\section*{Image attraction across a diffusion film: limits and scaling}

\textbf{Model.} I take a singly charged cluster in still helium, at distance $x$ from a flat, neutral tungsten wall treated as a perfect conductor. The cluster is a point charge $q$, the gas has permittivity $\varepsilon_0$, and the motion is overdamped with constant diffusivity $D$. The clusters are too dilute to act on each other, and no field is applied. The image charge $-q$ lies at distance $2x$, so the force is $q^2/(16\pi\varepsilon_0x^2)$ and the energy, zero at infinity, is
\begin{equation}
U(x)=-kT\,\frac{L}{x},\qquad L=\frac{q^2}{16\pi\varepsilon_0 kT}.
\end{equation}
The concentration is $n_\delta$ at the film edge $x=\delta$, and the wall absorbs. I define $v_d=J/n_\delta$, with the steady flux $J$ counted positive towards the wall.

\textbf{Dimensions.} The inputs are $D$, $\delta$, $kT$ and $q^2/\varepsilon_0$. The last two enter through the length $L$, and time enters through $D$. Hence
\begin{equation}
v_d=\frac{D}{\delta}\,S(\lambda),\qquad \lambda=\frac{L}{\delta}.
\end{equation}

\textbf{The function $S$.} Diffusion plus drift gives
\begin{equation}
J=D\left(\frac{dn}{dx}+\frac{L}{x^2}n\right)=D\,e^{L/x}\frac{d}{dx}\left(n\,e^{-L/x}\right).
\end{equation}
I divide by $e^{L/x}$ and integrate from the wall, where $n\,e^{-L/x}\to0$:
\begin{equation}
v_d=\frac{D\,e^{-L/\delta}}{\int_0^\delta e^{-L/x}\,dx}.
\end{equation}
Integration by parts turns the denominator into $\delta e^{-\lambda}-L E_1(\lambda)$, with $E_1(\lambda)=\int_\lambda^\infty e^{-s}s^{-1}ds$. Therefore
\begin{equation}
v_d=\frac{D}{\delta-\Delta},\qquad \Delta=L\,e^{\lambda}E_1(\lambda),\qquad S=\frac{1}{1-\Delta/\delta}.
\end{equation}
Putting $s=\lambda+t$ gives a form that shows both limits:
\begin{equation}
\frac{\Delta}{\delta}=\int_0^\infty\frac{\lambda e^{-t}}{\lambda+t}\,dt,\qquad
\frac1S=\int_0^\infty\frac{t\,e^{-t}}{\lambda+t}\,dt .
\end{equation}
The first integrand grows with $\lambda$, so $\Delta/\delta$ rises monotonically from 0 to 1.

\textbf{Weak attraction, $L\ll\delta$.} With $E_1(\lambda)=-\gamma_E-\ln\lambda+\lambda+O(\lambda^2)$ and Euler's constant $\gamma_E$, I write $\ell=\ln(\delta/L)-\gamma_E$ and get
\begin{equation}
\Delta=L\left[\ell+\lambda(\ell+1)+O(\lambda^2\ln\lambda)\right].
\end{equation}
The leading result is $\Delta\simeq L[\ln(\delta/L)-\gamma_E]$.

The reference concentration matters at this order. If I divide $J$ by $n_b=n_\delta e^{-L/\delta}$, the equilibrium concentration at zero potential, the velocity is $D/\int_0^\delta e^{-L/x}dx$. Its film reduction is $L[\ln(\delta/L)+1-\gamma_E]$ to leading order.

\textbf{Strong attraction, $L\gg\delta$.} Expanding $1/(\lambda+t)$ gives $1/S=\lambda^{-1}-2\lambda^{-2}+O(\lambda^{-3})$, so
\begin{equation}
S=\lambda+2+O(\lambda^{-1}),\qquad v_d\simeq\frac{DL}{\delta^2}+\frac{2D}{\delta}.
\end{equation}
The first term is the drift velocity at the film edge.

\textbf{Each parameter in turn.}
\begin{itemize}
\item \emph{Film thickness.} For large $\delta$, $v_d\simeq D/\delta+DL\ell/\delta^2$. For small $\delta$, the leading power changes to $\delta^{-2}$, with correction $2D/\delta$.
\item \emph{Charge.} Let $q=ze$ and $L=z^2L_1$, at fixed $D$. Small $z$ adds $DL_1z^2[\ln(\delta/(z^2L_1))-\gamma_E]/\delta^2$ to $D/\delta$. Large $z$ gives $DL_1z^2/\delta^2+2D/\delta$.
\item \emph{Temperature.} I hold the mobility $B=D/kT$ fixed and set $A=kTL$. Hot gas gives $v_d\simeq BkT/\delta+BA\ell/\delta^2$. Cold gas gives $BA/\delta^2+2BkT/\delta$, whose first term is independent of $T$.
\item \emph{Diffusivity.} At fixed $L$ and $\delta$, $v_d$ is linear in $D$, with no crossover.
\end{itemize}

\textbf{Crossovers.} The leading asymptotes $S=1$ and $S=\lambda$ meet at $\lambda=1$, where $S=$ 2.48. I use the doubling point $S=2$, or $\Delta=\delta/2$, which lies at $\lambda_*=$ 0.610. Thus
\begin{equation}
\delta_*=\frac{L}{\lambda_*},\qquad z_*=\sqrt{\frac{\lambda_*\delta}{L_1}},\qquad kT_*=\frac{A}{\lambda_*\delta}.
\end{equation}

How far does the full $S(\lambda)$ depart from its limiting forms between weak and strong attraction? The plot shows $S$, which depends on no other parameter, with the larger of the two leading asymptotes, the strong-attraction form $\lambda+2$ and a mark at the doubling point $\lambda_*$. The full curve exceeds the leading asymptotes most where they meet, by a factor of 2.48, and approaches $\lambda+2$ from below as $\lambda$ grows.

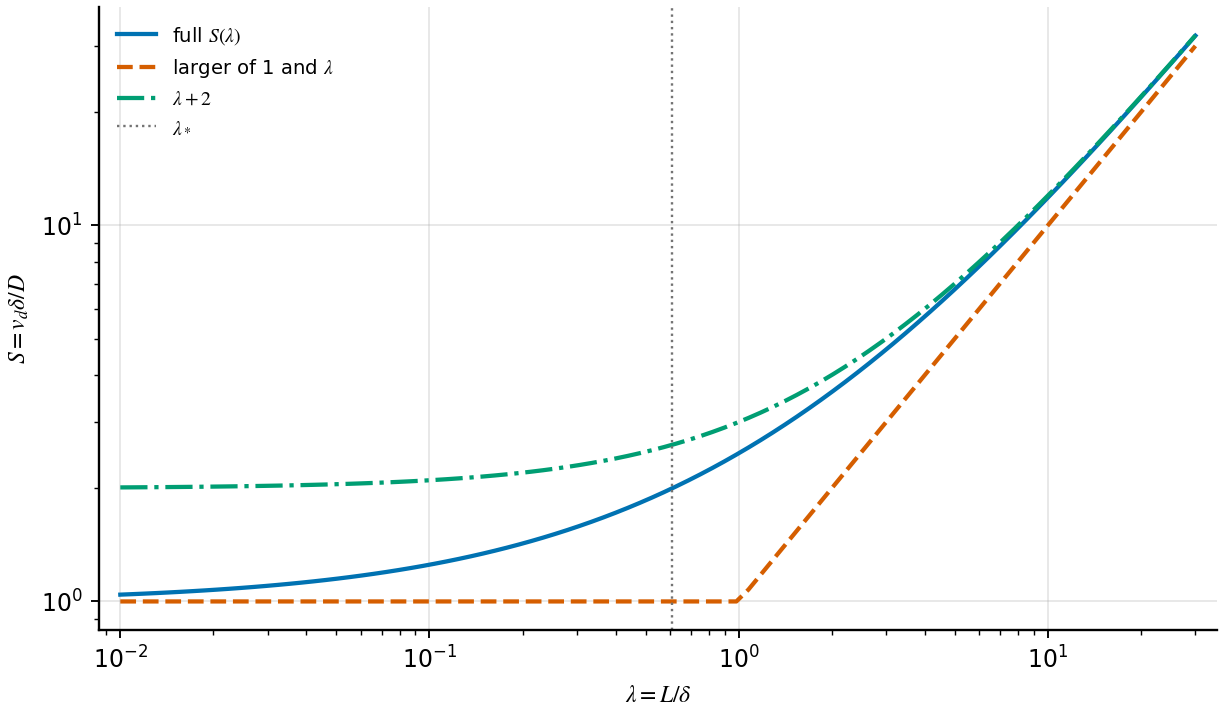

\textbf{Numbers.} I set $T=$ 30 K and a cluster diameter of 3 nm. For this cold, dense helium model I assume $D=$ 0.01 mm$^2$/s and a cluster mass of 100000 amu. Then $L=$ 139 nm and $\delta_*=$ 228 nm.

\begin{center}
\begin{tabular}{rrrrrr}
$\delta$ (nm) & $\lambda$ & $\Delta$ (nm) & $L\ell$ (nm) & $S$ & $v_d$ (mm/s)\\ \hline
200 & 0.696 & 105 & −30.0 & 2.11 & 105\\
1000 & 0.139 & 245 & 194 & 1.32 & 13.2\\
10000 & 0.0139 & 524 & 515 & 1.06 & 1.06
\end{tabular}
\end{center}

In the thinnest film the weak formula $L\ell$ is negative while $\Delta$ is positive, so that film needs the full function.

\textbf{Contact and inertia.} Contact occurs at the cluster radius $a$, not at $x=0$. Since $\int_0^a e^{-L/x}dx<a\,e^{-L/a}$, the omitted share of the resistance integral in the thinnest film is below 3 × 10⁻⁴².

Inertia sets a longer length. The velocity relaxes in $mD/kT$, during which a cluster at speed $\sqrt{kT/m}$ covers $\ell_p=D\sqrt{m/kT}=$ 6.33 nm, less than a tenth of $L$. The drift speed $DL/x^2$ reaches $\sqrt{kT/m}$ at $x_i=\sqrt{L\ell_p}=$ 29.7 nm. The layer below $x_i$ holds a fraction 9.0 × 10⁻⁴ of the resistance integral in the thinnest film. The strong-attraction law requires $\delta\ll L$; if also $\delta>x_i$, the drift speed at the film edge is below $\sqrt{kT/m}$.